# Appendix: Spectrum of the armchair graphene ribbon and the $3p+2$ rule

## 1. Premises and conventions

The ribbon is a strip of the honeycomb lattice, infinite along $x$ and bounded by two straight armchair edges. The derivation rests on these premises.

1. Each carbon atom carries one $\pi$ orbital, and orbitals on different atoms are orthogonal.
2. An electron hops between nearest neighbours with matrix element $-t$, where $t>0$. All other matrix elements vanish, and the orbital energy is the zero of energy.
3. All bonds have the same hopping, those at the edges included. Section 8 changes this premise.
4. There is one electron per orbital, with two spin states per level and no interaction between electrons.

The lattice constant of graphene is $a$ and the bond length is $b=a/\sqrt3$. The atoms lie on $N$ lines parallel to $x$, numbered $j=1,\dots,N$ and spaced by $a/2$. These are the dimer lines, and a ribbon with $N$ of them is called an $N$-AGNR. Along each line, bonds of length $b$ alternate with gaps of length $2b$, so the period along $x$ is

$$T=3b=\sqrt3\,a .$$

One period of one line contains one atom of sublattice A and one of sublattice B. The period of the ribbon therefore contains $2N$ orbitals.

From an A atom, the three nearest B atoms lie at

$$(b,0),\qquad \left(-\tfrac b2,\tfrac a2\right),\qquad \left(-\tfrac b2,-\tfrac a2\right). \tag{1}$$

The first belongs to the same dimer line and the other two belong to the adjacent lines. From a B atom the displacements are reversed.

## 2. Equations for the amplitudes

Translation by $T$ is a symmetry, so Bloch's theorem applies along $x$. The amplitudes at an atom with coordinate $x$ on line $j$ are written as

$$\psi_A=e^{ikx}\,\alpha_j,\qquad \psi_B=e^{ikx}\,\beta_j ,\qquad -\frac{\pi}{T}<k\le\frac{\pi}{T}.$$

The phase uses the actual coordinate of each atom. With the displacements (1), the Schrödinger equation becomes

$$E\alpha_j=-t\left[e^{ikb}\beta_j+e^{-ikb/2}(\beta_{j-1}+\beta_{j+1})\right], \tag{2}$$

$$E\beta_j=-t\left[e^{-ikb}\alpha_j+e^{ikb/2}(\alpha_{j-1}+\alpha_{j+1})\right]. \tag{3}$$

Atoms on lines $1$ and $N$ lack the neighbours that would lie on lines $0$ and $N+1$. Equations (2) and (3) hold on the edge lines as well if

$$\alpha_0=\beta_0=\alpha_{N+1}=\beta_{N+1}=0. \tag{4}$$

Both sublattices vanish on both fictitious lines, because each armchair edge contains atoms of both sublattices.

## 3. Transverse standing waves

The transverse coupling in (2) and (3) is the matrix $A$ that adds the amplitudes of the two adjacent lines:

$$(Av)_j=v_{j-1}+v_{j+1},\qquad v_0=v_{N+1}=0 .$$

For $v_j=\sin(j\theta)$ the addition theorem gives

$$\sin[(j-1)\theta]+\sin[(j+1)\theta]=2\cos\theta\,\sin(j\theta). \tag{5}$$

The condition at $j=0$ is met by the sine itself. The condition at $j=N+1$ requires $\sin[(N+1)\theta]=0$, hence

$$\theta_r=\frac{r\pi}{N+1},\qquad r=1,\dots,N. \tag{6}$$

The cosine decreases strictly between $0$ and $\pi$, so the $N$ eigenvalues $2\cos\theta_r$ are distinct. Since $A$ is real and symmetric, its eigenvectors to distinct eigenvalues are orthogonal. The $N$ standing waves thus form a complete basis for the $N$ lines. Their norm follows from

$$\sum_{j=1}^{N}\sin^2(j\theta_r)=\frac{N+1}{2}, \tag{7}$$

because $\sin^2(j\theta_r)=\tfrac12[1-\cos(2j\theta_r)]$ and the cosines sum to zero over $j=0,\dots,N$.

The nodes lie on lines $0$ and $N+1$. Their separation defines the width

$$W=\frac{(N+1)a}{2}, \tag{8}$$

which exceeds the distance $(N-1)a/2$ between the outermost atomic lines by $a$. In terms of $W$, the transverse wave number is $q_r=2\theta_r/a=r\pi/W$.

## 4. Bands

Insert $\alpha_j=\alpha\sin(j\theta_r)$ and $\beta_j=\beta\sin(j\theta_r)$ into (2) and (3). By (5), the sine is a common factor, and each $r$ leaves two equations:

$$E\alpha=-t f_r(k)\,\beta,\qquad E\beta=-t f_r^*(k)\,\alpha,$$

$$f_r(k)=e^{ikb}+2\cos\theta_r\,e^{-ikb/2}. \tag{9}$$

The two-by-two determinant vanishes when $E^2=t^2|f_r|^2$. Multiplying $f_r$ by its complex conjugate and using $3b=T$ gives

$$E_{r,\pm}(k)=\pm t\sqrt{1+4\cos^2\theta_r+4\cos\theta_r\cos\frac{kT}{2}}. \tag{10}$$

The $N$ values of $r$ and two signs supply $2N$ bands, which equals the number of orbitals per period. The list of bands is complete.

The factor $\cos(kT/2)$ changes sign when $k$ increases by $2\pi/T$. At the same time, $\cos\theta_{N+1-r}=-\cos\theta_r$. A shift by $2\pi/T$ therefore exchanges the bands $r$ and $N+1-r$, and the spectrum as a whole has the period $2\pi/T$ of the Brillouin zone.

At the zone centre, (10) becomes

$$E_{r,\pm}(0)=\pm t\,|1+2\cos\theta_r| . \tag{11}$$

## 5. Position of the gap

The levels come in pairs $\pm E$. One electron per orbital means $2N$ electrons per period, and these fill the $N$ lower bands with both spins. The gap is consequently twice the smallest value of $t|f_r(k)|$ over all $r$ and all $k$ in the zone.

Put $c_r=2\cos\theta_r$, so that

$$|f_r(k)|^2=1+c_r^2+2c_r\cos\frac{kT}{2}.$$

In the Brillouin zone $|kT/2|\le\pi/2$, so the last cosine is not negative. Two cases arise.

- If $c_r\ge0$, then $|f_r(k)|\ge1$ throughout the zone.
- If $c_r<0$, the expression can be rearranged as

$$|f_r(k)|^2=(1+c_r)^2+4|c_r|\sin^2\frac{kT}{4}. \tag{12}$$

Its minimum lies at $k=0$ and equals $(1+c_r)^2$. Since $-2<c_r<0$, this minimum is below $1$.

For $N\ge2$ the mode $r=N$ has $c_r<0$, so the second case occurs. The modes with $c_r\ge0$ cannot supply the smallest value. Hence the gap lies at $k=0$ and is

$$E_g=2t\min_{r}|1+2\cos\theta_r|,\qquad N\ge2. \tag{13}$$

## 6. The $3p+2$ rule

The gap closes if and only if one of the angles satisfies $\cos\theta_r=-\tfrac12$. Between $0$ and $\pi$ the solution is $\theta_r=2\pi/3$. With (6) this means

$$3r=2(N+1). \tag{14}$$

Since $2$ and $3$ have no common factor, an integer $r$ exists if and only if $N+1$ is divisible by $3$. Therefore

$$E_g=0\quad\Longleftrightarrow\quad N=3p+2,\qquad p=0,1,2,\dots \tag{15}$$

The gapless mode has $r=2p+2$, which lies in the allowed range $1\le r\le N$. Its transverse wave $\sin(2\pi j/3)$ vanishes on every third dimer line.

For this mode $c_r=-1$, and (12) gives its bands in the whole zone:

$$E(k)=\pm2t\left|\sin\frac{kT}{4}\right| . \tag{16}$$

At small $|k|$ they are linear, $E=\pm\hbar v_F|k|$, with

$$\hbar v_F=\frac{tT}{2}=\frac{\sqrt3}{2}\,a\,t. \tag{17}$$

## 7. Gaps of the other widths

### Selecting the lowest mode

Now let $N=3p$ or $N=3p+1$ with $p\ge1$. The function $g(\theta)=1+2\cos\theta$ decreases strictly between $0$ and $\pi$ and vanishes at $2\pi/3$. The smallest $|g|$ therefore belongs to one of the two allowed angles that enclose $2\pi/3$.

The zero corresponds to the non-integer index $2(N+1)/3$. Measured from it, the enclosing integers lie as follows.

- For $N=3p$ the zero is at $2p+\tfrac23$. The integer $2p+1$ lies above it by $\tfrac13$, and $2p$ lies below it by $\tfrac23$.
- For $N=3p+1$ the zero is at $2p+\tfrac43$. The integer $2p+1$ lies below it by $\tfrac13$, and $2p+2$ lies above it by $\tfrac23$.

With

$$\delta_0=\frac{\pi}{3(N+1)}\le\frac{\pi}{12},$$

the angular offsets $\delta=\theta-2\pi/3$ are $+\delta_0$ and $-2\delta_0$ for $N=3p$, and $-\delta_0$ and $+2\delta_0$ for $N=3p+1$. Writing $g$ as a difference of two cosines and converting it to a product gives

$$\left|g\!\left(\tfrac{2\pi}{3}+\delta\right)\right|=4\sin\!\left(\tfrac{\pi}{3}-\tfrac{\delta}{2}\right)\left|\sin\tfrac{\delta}{2}\right| . \tag{18}$$

The ratio of the value at the farther angle to that at the nearer angle is then

$$R=2\cos\frac{\delta_0}{2}\;\frac{\sin(\pi/3\pm\delta_0)}{\sin(\pi/3\mp\delta_0/2)},$$

with the upper signs for $N=3p$ and the lower signs for $N=3p+1$.

For the upper signs, both sine arguments are below $\pi/2$ and the numerator has the larger one, so the quotient of sines exceeds $1$. The prefactor also exceeds $1$, and $R>1$. For the lower signs, $\cos(\delta_0/2)>1/\sqrt2$, the numerator is at least $\sin(\pi/4)=1/\sqrt2$, and the denominator is at most $1$. Again $R>1$. The nearer angle determines the gap in both families.

### Closed form

Equations (13) and (18) now give

$$E_g=8t\,\sin\frac{\delta_0}{2}\,\sin\!\left(\frac{\pi}{3}\mp\frac{\delta_0}{2}\right),\qquad \begin{cases}-: & N=3p\\ +: & N=3p+1.\end{cases} \tag{19}$$

Expanding the product gives the equivalent form

$$E_g=2t\left[\sqrt3\,\sin\delta_0\mp(1-\cos\delta_0)\right]. \tag{20}$$

### Wide ribbons

For large $N$ the angle $\delta_0$ is small. The sine contributes $\delta_0$ and the second term contributes $\delta_0^2/2$, so

$$E_g=2\sqrt3\,t\,\delta_0\left[1\mp\frac{\delta_0}{2\sqrt3}+O(\delta_0^2)\right]. \tag{21}$$

Inserting $\delta_0$ in the leading term, and then (8) and (17), yields

$$E_g\simeq\frac{2\pi t}{\sqrt3\,(N+1)}=\frac{2\pi\hbar v_F}{3W}. \tag{22}$$

Both gapped families share this leading law, and the correction in (21) has opposite signs for them.

The exact gaps of the three families are compared with the leading law (22) as functions of $N$, in units of $t$ and with equal hopping on all bonds. The gaps for $N=3p$ lie below the curve and those for $N=3p+1$ above it, and both approach it as the ribbon widens. For $N=3p+2$ the gap is zero at every width.

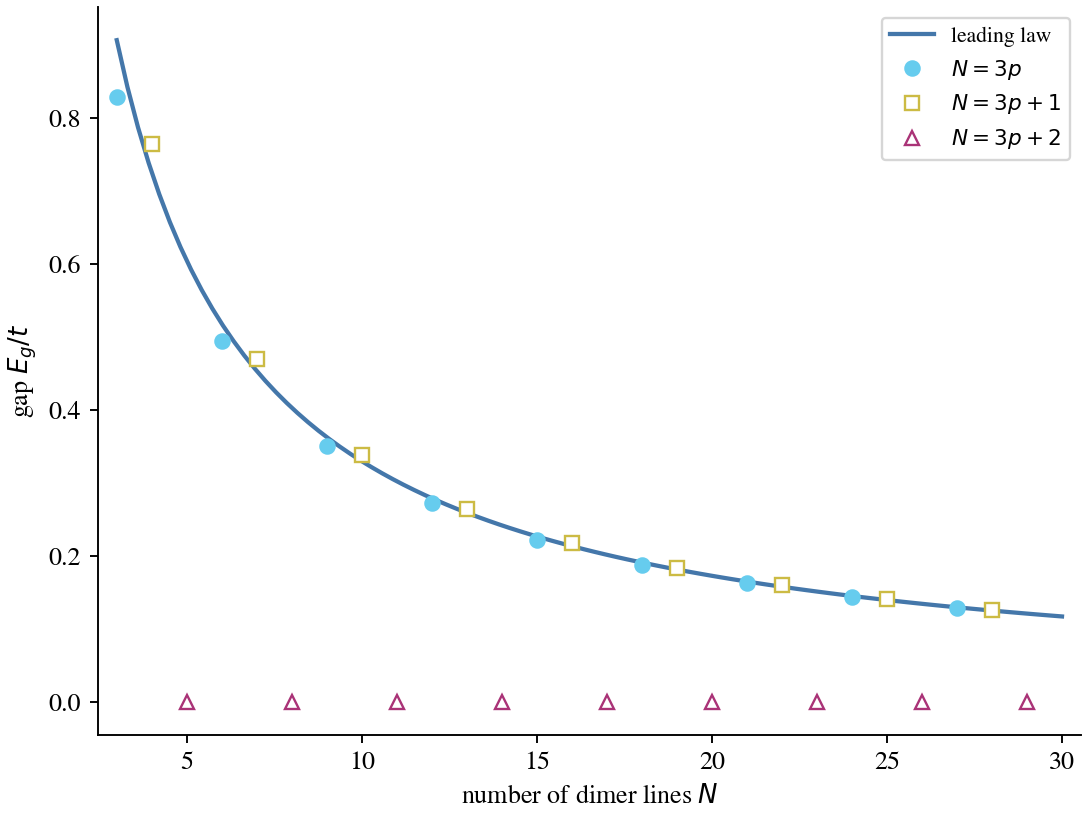

### Connection with the Dirac cone

Replacing $\theta_r$ in (10) by $qa/2$ with continuous $q$ gives the bands of the infinite sheet. One of their zeros lies at $k=0$, $q=4\pi/(3a)$. Let $\kappa=q-4\pi/(3a)$. To first order in $k$ and $\kappa$,

$$f\simeq\frac{\sqrt3\,a}{2}\,(ik-\kappa),$$

because $3b/2=\sqrt3a/2$ and the derivative of $2\cos(qa/2)$ at the zero is $-\sqrt3a/2$. Thus

$$E\simeq\pm\hbar v_F\sqrt{k^2+\kappa^2}, \tag{23}$$

with the same $v_F$ as in (17). The ribbon selects discrete values of $\kappa$. For $N=3p+2$ one of them is zero. For the other widths the smallest magnitude is $2\delta_0/a=\pi/(3W)$, and twice the energy in (23) at $k=0$ reproduces (22).

## 8. Gapless widths with altered edge bonds

The rule (15) used equal hopping on all bonds. Replace this premise by the following: on lines $1$ and $N$, the bond between the two atoms of a dimer has hopping $-(1+\eta)t$ with $\eta>0$, while all other bonds keep $-t$.

Let $P$ be the projector on lines $1$ and $N$. The coupling between the sublattices is then $-tF(k)$, with

$$F(k)=e^{ikb}(1+\eta P)+e^{-ikb/2}A, \tag{24}$$

and the energies are $\pm t$ times the singular values of $F(k)$.

### First order at the zone centre

At $k=0$, $F=1+A+\eta P$ is real and symmetric, and its singular values are the magnitudes of its eigenvalues. For $N=3p+2$ and $\eta=0$, the eigenvalue zero is non-degenerate and belongs to $\sin(2\pi j/3)$. Nondegenerate perturbation theory with the norm (7) shifts it by

$$\eta\,\frac{2}{N+1}\left(\sin^2\theta+\sin^2 N\theta\right)=\frac{3\eta}{N+1}=\frac{\eta}{p+1},\qquad \theta=\frac{2\pi}{3},$$

since both squares equal $\tfrac34$. The two levels that met at zero energy are now separated at $k=0$ by $2\eta t/(p+1)$ to first order in $\eta$.

### Closed result for $N=5$

For five lines the reflection $j\to6-j$ separates the problem. An antisymmetric vector vanishes on line $3$ and is fixed by its entries on lines $1$ and $2$. In the corresponding normalised basis,

$$F_{-}(k)=e^{ikb}\begin{pmatrix}1+\eta & z\\ z & 1\end{pmatrix},\qquad z=e^{-ikT/2}. \tag{25}$$

Let its singular values be $s_1\ge s_2$. Their squares sum to the trace of $F_-^\dagger F_-$, and their product is the magnitude of the determinant:

$$s_1^2+s_2^2=(1+\eta)^2+3,\qquad s_1s_2=\left|1+\eta-e^{-ikT}\right|\ge\eta .$$

The sum does not depend on $k$. At fixed sum of squares, the smaller singular value grows with the product. The product is smallest at $k=0$, so $s_2$ is smallest there. At $k=0$ the matrix (25) is real and symmetric with positive determinant $\eta$ and positive trace, and its smaller eigenvalue is

$$s_2=1+\frac{\eta}{2}-\sqrt{1+\frac{\eta^2}{4}}<\frac{\eta}{2}.$$

The symmetric vectors remain to be considered. At $\eta=0$ they are the modes $r=1,3,5$ with $c_r=\sqrt3,0,-\sqrt3$. By Section 5 their singular values are at least $\sqrt3-1$. The term $\eta P$ has norm $\eta$, so by Weyl's inequality it moves each singular value by at most $\eta$. For $0<\eta\le\tfrac25$ the symmetric values stay above $\sqrt3-1-\eta$, or equal it, and this bound exceeds $\eta/2$. The antisymmetric mode therefore sets the gap:

$$E_g=2t\left[1+\frac{\eta}{2}-\sqrt{1+\frac{\eta^2}{4}}\right]=t\left[\eta-\frac{\eta^2}{4}+O(\eta^4)\right]. \tag{26}$$

The leading term agrees with the first-order result for $p=1$.

## 9. Numerical illustration: the 5-AGNR

Take $N=5$, thus $p=1$, in a model with assumed hopping $t$ = 3 eV and assumed lattice constant $a$ = 0.25 nm. Equation (8) gives the width $W$ = 0.750 nm. The angles are multiples of $\pi/6$, and (11) gives the following levels for equal bonds.

| $r$ | $\theta_r$ | $1+2\cos\theta_r$ | upper level at $k=0$ (eV) |
|---|---|---|---|
| 1 | $\pi/6$ | $1+\sqrt3$ | 8.20 |
| 2 | $\pi/3$ | $2$ | 6.00 |
| 3 | $\pi/2$ | $1$ | 3.00 |
| 4 | $2\pi/3$ | $0$ | 0 |
| 5 | $5\pi/6$ | $1-\sqrt3$ | 2.20 |

The mode $r=4$ closes the gap, as (15) requires. Its slope follows from (17): $\hbar v_F$ = 0.650 eV nm, or $v_F$ = 9.87 × 10⁵ m/s.

Now let the edge dimers have the altered hopping of Section 8 with an assumed $\eta$ = 0.1. Equation (26) gives a gap of 0.293 eV at $k=0$, compared with 0.300 eV from the first-order term alone. In this model the 5-AGNR is gapless with equal bonds and a semiconductor with strengthened edge dimers.